# The 3:1 ratio of the nebular lines ${}^1D_2$–${}^3P$ in $p^2$ and $p^4$

## Problem

An atom or ion has two or four electrons in a $p$ subshell outside closed shells. Its nebular lines are the transitions from the level ${}^1D_2$ to the levels ${}^3P_J$ of the same configuration. Let $\lambda_J$ be the vacuum wavelength and $A_J$ the magnetic-dipole (M1) rate of the line that ends on ${}^3P_J$. Find $A_2$, $A_1$ and $A_0$, show that for weak spin–orbit coupling $A_2/A_1=3(\lambda_1/\lambda_2)^3$, and evaluate the result for $\mathrm{N}^+$.

## Premises and conventions

**(i) States.** The states are those of the single configuration $p^2$ or $p^4$, with one radial function for all electrons of the open subshell. There is no external field, and nuclear spin is left out.

**(ii) Hamiltonian.** With all angular momenta in units of $\hbar$,

$$H=H_{\rm el}+\zeta K,\qquad K=\sum_i \mathbf l_i\cdot\mathbf s_i . \tag{1}$$

The electrostatic part $H_{\rm el}$ commutes with the total orbital angular momentum $\mathbf L$ and the total spin $\mathbf S$. Its value is taken as zero in the term ${}^3P$ and is called $\Delta$ in the term ${}^1D$. The parameters satisfy $0<\zeta<2\Delta/3$. Weak coupling means $\zeta\ll\Delta$.

**(iii) Radiation.** The atom emits spontaneously into vacuum. The coupling $-\boldsymbol\mu\cdot\mathbf B$ is treated in first order, with the field uniform over the atom and the magnetic moment taken as

$$\boldsymbol\mu=-\mu_B\,\mathbf T,\qquad \mathbf T=\mathbf L+2\mathbf S . \tag{2}$$

All states of one configuration have the same parity, so the electric-dipole elements between them vanish. Electric-quadrupole and higher multipoles are not part of the model, and every rate below is an M1 rate.

**Conventions.** Units are SI. Ladder operators have non-negative matrix elements, so that $l_-|m\rangle=\sqrt2\,|m-1\rangle$ for $m=1,0$. The spherical components of a vector are $T_0=T_z$ and $T_{\pm1}=\mp(T_x\pm iT_y)/\sqrt2$. A spin orbital is written $m{\uparrow}$ or $m{\downarrow}$, and $[\alpha,\beta]=-[\beta,\alpha]$ is the normalised Slater determinant of the spin orbitals $\alpha$ and $\beta$. The eigenvalue of $J_z$, where $\mathbf J=\mathbf L+\mathbf S$, is $M$.

## Solution

### Step 1. The levels of $p^2$ and their possible mixing

Two orbital angular momenta $l=1$ couple to $L=0,1,2$, and the orbital function has the exchange symmetry $(-1)^L$. The spin singlet is antisymmetric and the spin triplet is symmetric. An antisymmetric total state therefore pairs even $L$ with $S=0$ and odd $L$ with $S=1$. The terms are ${}^1S$, ${}^3P$ and ${}^1D$. They contain $1+9+5=15$ states, which is the number of ways to choose two of the six spin orbitals.

Sorted by $J$, the levels are:

| $J$ | Levels |
|---|---|
| 0 | ${}^3P_0$, ${}^1S_0$ |
| 1 | ${}^3P_1$ |
| 2 | ${}^3P_2$, ${}^1D_2$ |

The Hamiltonian commutes with $\mathbf J$. It therefore connects states of equal $J$ and equal $M$, with matrix elements that do not depend on $M$. According to the table, ${}^1D_2$ has a single partner to mix with, namely ${}^3P_2$. The level ${}^3P_1$ has no partner and stays pure, and the two $J=0$ levels mix with each other.

### Step 2. The spin–orbit matrix of $p^2$

Since the matrix does not depend on $M$, choose $M=2$. Two determinants have this projection:

$$|P\rangle=[1{\uparrow},0{\uparrow}],\qquad |D\rangle=[1{\uparrow},1{\downarrow}].$$

The first has $M_L=1$ and $M_S=1$, so it belongs to the triplet and is $|{}^3P_2,2\rangle$. The second has $M_L=2$, so it belongs to ${}^1D$ and is $|{}^1D_2,2\rangle$. These identifications fix the relative phase of the two levels.

For one electron, $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$. Applied to the three spin orbitals that occur, it gives

$$\begin{aligned}
\mathbf l\cdot\mathbf s\,|1{\uparrow}\rangle&=\tfrac12|1{\uparrow}\rangle,\\
\mathbf l\cdot\mathbf s\,|1{\downarrow}\rangle&=-\tfrac12|1{\downarrow}\rangle+\tfrac1{\sqrt2}|0{\uparrow}\rangle,\\
\mathbf l\cdot\mathbf s\,|0{\uparrow}\rangle&=\tfrac1{\sqrt2}|1{\downarrow}\rangle .
\end{aligned} \tag{3}$$

A sum of one-electron operators acts on a determinant by acting on each of its spin orbitals in turn. Hence

$$K|P\rangle=\tfrac12|P\rangle+\tfrac1{\sqrt2}|D\rangle,\qquad K|D\rangle=\left(\tfrac12-\tfrac12\right)|D\rangle+\tfrac1{\sqrt2}|P\rangle=\tfrac1{\sqrt2}|P\rangle . \tag{4}$$

The energy of ${}^3P_1$ follows from the invariance of the trace. The subspace $M=1$ is spanned by $[1{\uparrow},0{\downarrow}]$, $[1{\uparrow},-1{\uparrow}]$ and $[1{\downarrow},0{\uparrow}]$. The diagonal element of $K$ in a determinant is $\sum m\,m_s$, which is $\tfrac12$, $0$ and $-\tfrac12$ for these three, so the trace is zero. The same subspace is spanned by the $M=1$ states of ${}^3P_2$, ${}^1D_2$ and ${}^3P_1$. By (4) the first two contribute $\tfrac12$ and $0$ to the trace. Thus $K=-\tfrac12$ in ${}^3P_1$.

### Step 3. Extension to $p^4$

Describe $p^4$ as two holes in the filled subshell. Let $a_\alpha^\dagger$ create an electron in the spin orbital $\alpha$, so that $d_\alpha^\dagger=a_\alpha$ creates a hole. For a Hermitian one-electron matrix $f$ with zero trace, the anticommutation rules give

$$\sum_{\alpha\beta}f_{\alpha\beta}\,a_\alpha^\dagger a_\beta=\operatorname{tr}f-\sum_{\alpha\beta}f_{\alpha\beta}\,d_\beta^\dagger d_\alpha=\sum_{\alpha\beta}(-f^*)_{\beta\alpha}\,d_\beta^\dagger d_\alpha .$$

A hole therefore has the matrix $-f^*$. This applies to the components of $\mathbf l$ and $\mathbf s$ and to $\mathbf l\cdot\mathbf s$, all of which are traceless.

In the basis $|m,m_s\rangle$ the $x$ and $z$ components of $\mathbf l$ and $\mathbf s$ are real, and the $y$ components are imaginary. Complex conjugation reverses the $y$ components, and a rotation $U$ through $\pi$ about the $y$ axis reverses the other two. In the hole basis rotated by $U$, the three operators become

$$U(-\mathbf l^*)U^\dagger=\mathbf l,\qquad U(-\mathbf s^*)U^\dagger=\mathbf s,\qquad U\left[-(\mathbf l\cdot\mathbf s)^*\right]U^\dagger=-\mathbf l\cdot\mathbf s .$$

Two holes thus have the same $\mathbf L$, $\mathbf S$ and $\mathbf T$ as two electrons, and the same terms, while the spin–orbit operator changes sign. Both configurations are covered by the signed parameter

$$\xi=+\zeta\quad(p^2),\qquad \xi=-\zeta\quad(p^4).$$

For $p^4$ the determinants of Step 2 are read as determinants of holes, and $\Delta$ is the term separation of that configuration. The $J=2$ block of $H$ in the basis $({}^3P_2,{}^1D_2)$ and the energy $E_1$ of ${}^3P_1$ are

$$H_{J=2}=\begin{pmatrix}\xi/2&\xi/\sqrt2\\ \xi/\sqrt2&\Delta\end{pmatrix},\qquad E_1=-\frac{\xi}{2}. \tag{5}$$

*Check.* The spin–orbit part of the block, obtained by putting $\Delta=0$, has the eigenvalues $\xi$ and $-\xi/2$. These must be sums of the one-electron energies $\zeta/2$ for $j=\tfrac32$ and $-\zeta$ for $j=\tfrac12$. In $p^2$ the occupations $(p_{3/2})^2$ and $p_{1/2}\,p_{3/2}$ give $\zeta$ and $-\zeta/2$. In $p^4$ the occupations $(p_{1/2})^2(p_{3/2})^2$ and $p_{1/2}(p_{3/2})^3$ give $-\zeta$ and $\zeta/2$. Both pairs agree with (5).

### Step 4. The mixed levels and the wavelengths

The block (5) is real and symmetric, so a rotation through an angle $\theta$ diagonalises it:

$$\begin{aligned}
|u,M\rangle&=\cos\theta\,|{}^1D_2,M\rangle+\sin\theta\,|{}^3P_2,M\rangle,\\
|v,M\rangle&=\cos\theta\,|{}^3P_2,M\rangle-\sin\theta\,|{}^1D_2,M\rangle .
\end{aligned} \tag{6}$$

The off-diagonal element in this basis is

$$\langle v,M|H|u,M\rangle=\frac{\xi}{\sqrt2}\cos2\theta-\frac12\left(\Delta-\frac\xi2\right)\sin2\theta .$$

It vanishes when

$$\tan2\theta=\frac{\sqrt2\,\xi}{\Delta-\xi/2}. \tag{7}$$

The denominator is positive by premise (ii). Choose the solution with $|\theta|<\pi/4$, so that $\cos^2\theta>\tfrac12$. The level $u$ is then mainly ${}^1D_2$ and the level $v$ mainly ${}^3P_2$, and they keep these names. For weak coupling, expansion of (7) gives

$$\theta=\varepsilon\left[1+O(\zeta/\Delta)\right],\qquad \varepsilon=\frac{\xi}{\sqrt2\,\Delta}. \tag{8}$$

The energy $E_u$ of $u$ exceeds the energy $E_2$ of $v$ by $(\Delta-\xi/2)\cos2\theta+\sqrt2\,\xi\sin2\theta$, in which both terms are positive. Hence $u$ takes the upper sign in the eigenvalues

$$E_{u},\,E_2=\frac12\left(\Delta+\frac\xi2\right)\pm\frac12\sqrt{\left(\Delta-\frac\xi2\right)^2+2\xi^2}.$$

Now measure the energies from ${}^3P_1$, writing $W_u=E_u-E_1$ and $W_2=E_2-E_1$. These are the eigenvalues of the block (5) with $\xi/2$ added to its diagonal. The trace and the determinant of that matrix give

$$W_u+W_2=\Delta+\tfrac32\xi,\qquad W_uW_2=\xi\left(\Delta+\tfrac12\xi\right)-\tfrac12\xi^2=\xi\Delta . \tag{9}$$

The wavelengths of the two lines follow from

$$\frac{hc}{\lambda_1}=W_u,\qquad \frac{hc}{\lambda_2}=W_u-W_2 . \tag{10}$$

The larger eigenvalue of a symmetric matrix is at least as large as each diagonal element, so $W_u\ge\Delta+\xi/2>0$. By (9), $W_2$ then has the sign of $\xi$. In $p^2$ the level ${}^3P_2$ lies above ${}^3P_1$ and $\lambda_2>\lambda_1$. In $p^4$ it lies below and $\lambda_2<\lambda_1$.

### Step 5. The rate in terms of a line strength

Apply Fermi's golden rule to a transition between two sublevels with angular frequency $\omega$ and moment matrix element $\boldsymbol\mu_{fi}$. In a quantisation cube of side $\ell$, the magnetic field of one mode has the one-photon amplitude $\sqrt{\mu_0\hbar\omega/(2\ell^3)}$ and is perpendicular to the direction of propagation $\hat{\mathbf k}$. The number of modes per unit energy in the solid angle $d\Omega$ is $\ell^3\omega^2d\Omega/(8\pi^3\hbar c^3)$ for each polarisation.

The sum over the two polarisations selects the part of $\boldsymbol\mu_{fi}$ transverse to $\hat{\mathbf k}$. The directional average of $\hat k_a\hat k_b$ is $\delta_{ab}/3$, so

$$\int\left(|\boldsymbol\mu_{fi}|^2-|\hat{\mathbf k}\cdot\boldsymbol\mu_{fi}|^2\right)d\Omega=\frac{8\pi}{3}|\boldsymbol\mu_{fi}|^2 .$$

The rate between the two sublevels is therefore

$$\frac{2\pi}{\hbar}\cdot\frac{\mu_0\hbar\omega}{2\ell^3}\cdot\frac{\ell^3\omega^2}{8\pi^3\hbar c^3}\cdot\frac{8\pi}{3}|\boldsymbol\mu_{fi}|^2=\frac{\mu_0\omega^3}{3\pi\hbar c^3}|\boldsymbol\mu_{fi}|^2 .$$

Sum over the sublevels of the final level $f$, average over the five sublevels of $u$, and insert (2) and $\omega=2\pi c/\lambda_J$. This gives

$$A_J=\frac{16\pi^3\mu_0\mu_B^2}{3h\lambda_J^3}\,\frac{\mathcal S_J}{5},\qquad \mathcal S_J=\sum_{M,M',q}\left|\langle f,M'|T_q|u,M\rangle\right|^2, \tag{11}$$

where $\mathcal S_J$ is the M1 line strength in units of $\mu_B^2$.

At fixed $M$, the sum over $M'$ and $q$ is the expectation value of $\sum_qT_q^\dagger\Pi_fT_q$, where $\Pi_f$ projects on the final level. This operator is invariant under rotations, so its expectation value is the same for every $M$. It is enough to calculate it for $M=2$:

$$\mathcal S_J=5\sum_{M',q}\left|\langle f,M'|T_q|u,2\rangle\right|^2 . \tag{12}$$

### Step 6. The three line strengths

Write $\mathbf T=\mathbf J+\mathbf S$. The components of $\mathbf J$ turn a sublevel of $u$ into sublevels of $u$, and these are orthogonal to every other level. Thus $\mathbf J$ contributes nothing to (12), and $T_q$ may be replaced by $S_q$.

The total spin annihilates a singlet. By (6),

$$S_q|u,2\rangle=\sin\theta\;S_q|P\rangle .$$

Every M1 amplitude out of $u$ is therefore carried by its triplet admixture and contains the factor $\sin\theta$.

To evaluate $S_q|P\rangle$, introduce the two normalised states of the term ${}^3P$ with $M=1$:

$$|X\rangle=\frac{S_-|P\rangle}{\sqrt2}=\frac{[1{\downarrow},0{\uparrow}]+[1{\uparrow},0{\downarrow}]}{\sqrt2},\qquad |Y\rangle=\frac{L_-|P\rangle}{\sqrt2}=[1{\uparrow},-1{\uparrow}].$$

They have $(M_L,M_S)=(1,0)$ and $(0,1)$ respectively. The operator $J_-=L_-+S_-$ turns $|P\rangle$ into $2\,|{}^3P_2,1\rangle$, and the orthogonal combination of $|X\rangle$ and $|Y\rangle$ must belong to $J=1$. Hence

$$|{}^3P_2,1\rangle=\frac{|X\rangle+|Y\rangle}{\sqrt2},\qquad |{}^3P_1,1\rangle=\frac{|X\rangle-|Y\rangle}{\sqrt2}.$$

The state $|P\rangle$ has the largest spin projection, $M_S=1$. Consequently $S_{+1}|P\rangle=0$ and $S_0|P\rangle=|P\rangle$, while $S_{-1}|P\rangle=S_-|P\rangle/\sqrt2=|X\rangle$. Expressing $|X\rangle$ through the two coupled states gives

$$\begin{aligned}
S_{+1}|u,2\rangle&=0,\\
S_0|u,2\rangle&=\sin\theta\,|{}^3P_2,2\rangle,\\
S_{-1}|u,2\rangle&=\frac{\sin\theta}{\sqrt2}\left(|{}^3P_2,1\rangle+|{}^3P_1,1\rangle\right).
\end{aligned} \tag{13}$$

These vectors are now projected on each final level.

- **Final level ${}^3P_2$.** The final states are $|v,M'\rangle$, whose overlap with $|{}^3P_2,M'\rangle$ is $\cos\theta$. The component $q=0$ contributes $\sin^2\theta\cos^2\theta$ to the sum in (12), and $q=-1$ contributes half as much.
- **Final level ${}^3P_1$.** The single contribution comes from $q=-1$ and equals $\tfrac12\sin^2\theta$.
- **Final level ${}^3P_0$.** Its one state has $M'=0$ and is orthogonal to all three vectors (13), whatever its admixture of ${}^1S_0$.

Multiplication by 5 gives

$$\boxed{\mathcal S_2=\tfrac{15}{2}\sin^2\theta\cos^2\theta,\qquad \mathcal S_1=\tfrac52\sin^2\theta,\qquad \mathcal S_0=0.} \tag{14}$$

By (8), the leading terms for weak coupling are $\mathcal S_2=\tfrac{15}{2}\varepsilon^2$ and $\mathcal S_1=\tfrac52\varepsilon^2$. They do not depend on the sign of $\xi$, so they are the same for $p^2$ and $p^4$.

*Check.* By closure, the squared elements of $\mathbf S$ summed over all final states and over the five initial sublevels must equal $5\langle u,2|\mathbf S^2|u,2\rangle=10\sin^2\theta$. The part that stays within the level $u$ is $\tfrac{15}{2}\sin^4\theta$, from (13) and (6). Adding (14) gives

$$\tfrac{15}{2}\sin^4\theta+\tfrac{15}{2}\sin^2\theta\cos^2\theta+\tfrac52\sin^2\theta=10\sin^2\theta ,$$

as required.

### Step 7. The rates and their ratio

Inserting (14) in (11) gives

$$A_2=\frac{8\pi^3\mu_0\mu_B^2}{h\lambda_2^3}\sin^2\theta\cos^2\theta,\qquad A_1=\frac{8\pi^3\mu_0\mu_B^2}{3h\lambda_1^3}\sin^2\theta,\qquad A_0=0 . \tag{15}$$

The common factor $\sin^2\theta$ cancels in the ratio:

$$\frac{A_2}{A_1}=3\cos^2\theta\left(\frac{\lambda_1}{\lambda_2}\right)^3 . \tag{16}$$

Equation (16) holds for $p^2$ and $p^4$ under premises (i)–(iii). For weak coupling $\cos^2\theta=1-\varepsilon^2+O(\varepsilon^3)$. Up to a relative correction $-\varepsilon^2$, therefore,

$$\boxed{\frac{A_2}{A_1}=3\left(\frac{\lambda_1}{\lambda_2}\right)^3 .} \tag{17}$$

Each rate is proportional to $\zeta^2$ in leading order, whereas the ratio (17), written in terms of the wavelengths, does not contain $\zeta$. Three consequences follow.

**Departure from 3.** The wavelength factor carries the fine-structure splitting. From (9) and (10), $\lambda_1/\lambda_2=1-\xi\Delta/W_u^2$, and $W_u=\Delta\,[1+O(\zeta/\Delta)]$. Hence

$$\frac{A_2}{A_1}=3\left[1-\frac{3\xi}{\Delta}+O\!\left(\frac{\zeta^2}{\Delta^2}\right)\right].$$

As $\zeta/\Delta\to0$, the ratio approaches 3 from below in $p^2$ and from above in $p^4$.

The ratio $A_2/A_1$, plotted against $\xi/\Delta$, falls steadily from the $p^4$ side to the $p^2$ side and passes through 3 at $\xi=0$. The weak-coupling form (17), evaluated with the wavelengths (10), stays close to the full result (16) even where the first-order line has left it, so the departure from 3 comes almost entirely from the wavelength factor. The vertical line marks $\mathrm{N}^+$ at $\xi/\Delta$ = 0.00535, the value that follows from the fit in Step 8.

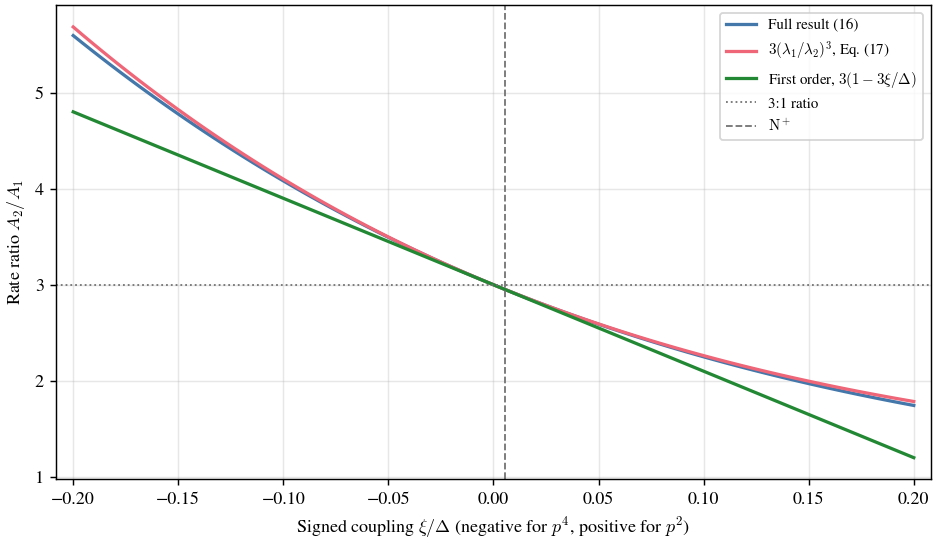

**Independence of the source of the mixing.** Step 6 used the form (6) of the states, but not the value (7) of the angle. Any further rotationally invariant interaction within the configuration leaves ${}^3P_1$ pure and changes the $J=2$ block, which a choice of phase again makes real. As long as $u$ remains above the two final levels, (16) holds with the new angle and the new wavelengths.

**Ratio of the line powers.** Let $N_u$ atoms be in the level $u$, and let every emitted photon escape. The power of a line, summed over all directions, is $I_J=N_uA_Jhc/\lambda_J$. Both lines start from the same level, so $N_u$ cancels:

$$\frac{I_2}{I_1}=3\cos^2\theta\left(\frac{\lambda_1}{\lambda_2}\right)^4 . \tag{18}$$

The photon-number ratio (16) and the power ratio (18) are thus independent of the process that populates $u$.

### Step 8. Numerical illustration: $\mathrm{N}^+$

Take $\mathrm{N}^+$ in the configuration $p^2$ outside closed shells, so that $\xi=\zeta$. The given wavelengths are 658.3 nm and 654.8 nm, and they are used as vacuum wavelengths. By Step 4 the longer one is $\lambda_2$ and the shorter one is $\lambda_1$. The parameters and rates below are those of the model (i)–(iii) fitted to these two numbers.

Equation (10) gives $W_u/hc$ = 1.527 × 10⁴ cm⁻¹ and $W_2/hc$ = 81.2 cm⁻¹. By (9), the two quantities $\Delta$ and $3\zeta/2$ have the sum $W_u+W_2$ and the product $\tfrac32W_uW_2$. They are the roots of a quadratic equation, and premise (ii) makes $\Delta$ the larger root:

$$\Delta=\frac{W_u+W_2+\sqrt{(W_u+W_2)^2-6W_uW_2}}{2},\qquad \zeta=\frac{W_uW_2}{\Delta}. \tag{19}$$

The results are $\Delta/hc$ = 1.523 × 10⁴ cm⁻¹ and $\zeta/hc$ = 81.4 cm⁻¹. The mixing angle (7) is $\theta$ = 0.00379 rad, and its weak-coupling value (8) is $\varepsilon$ = 0.00378. Equations (14) and (15) then give:

| Line | Wavelength (nm) | Model strength $\mathcal S_J$ | Model rate $A_J$ (s⁻¹) |
|---|---|---|---|
| ${}^1D_2$–${}^3P_2$ | 658.3 | 1.08 × 10⁻⁴ | 0.00204 |
| ${}^1D_2$–${}^3P_1$ | 654.8 | 3.59 × 10⁻⁵ | 6.90 × 10⁻⁴ |

The factor $\cos^2\theta$ in (16) falls short of 1 by $\sin^2\theta$ = 1.44 × 10⁻⁵, which is the relative amount by which (16) lies below (17). The wavelength factor is $(\lambda_1/\lambda_2)^3$ = 0.9841. The line at 658.3 nm therefore exceeds the line at 654.8 nm by the factor

**$A_2/A_1$ = 2.952**

in photon number and, by (18), by the factor $I_2/I_1$ = 2.937 in emitted power.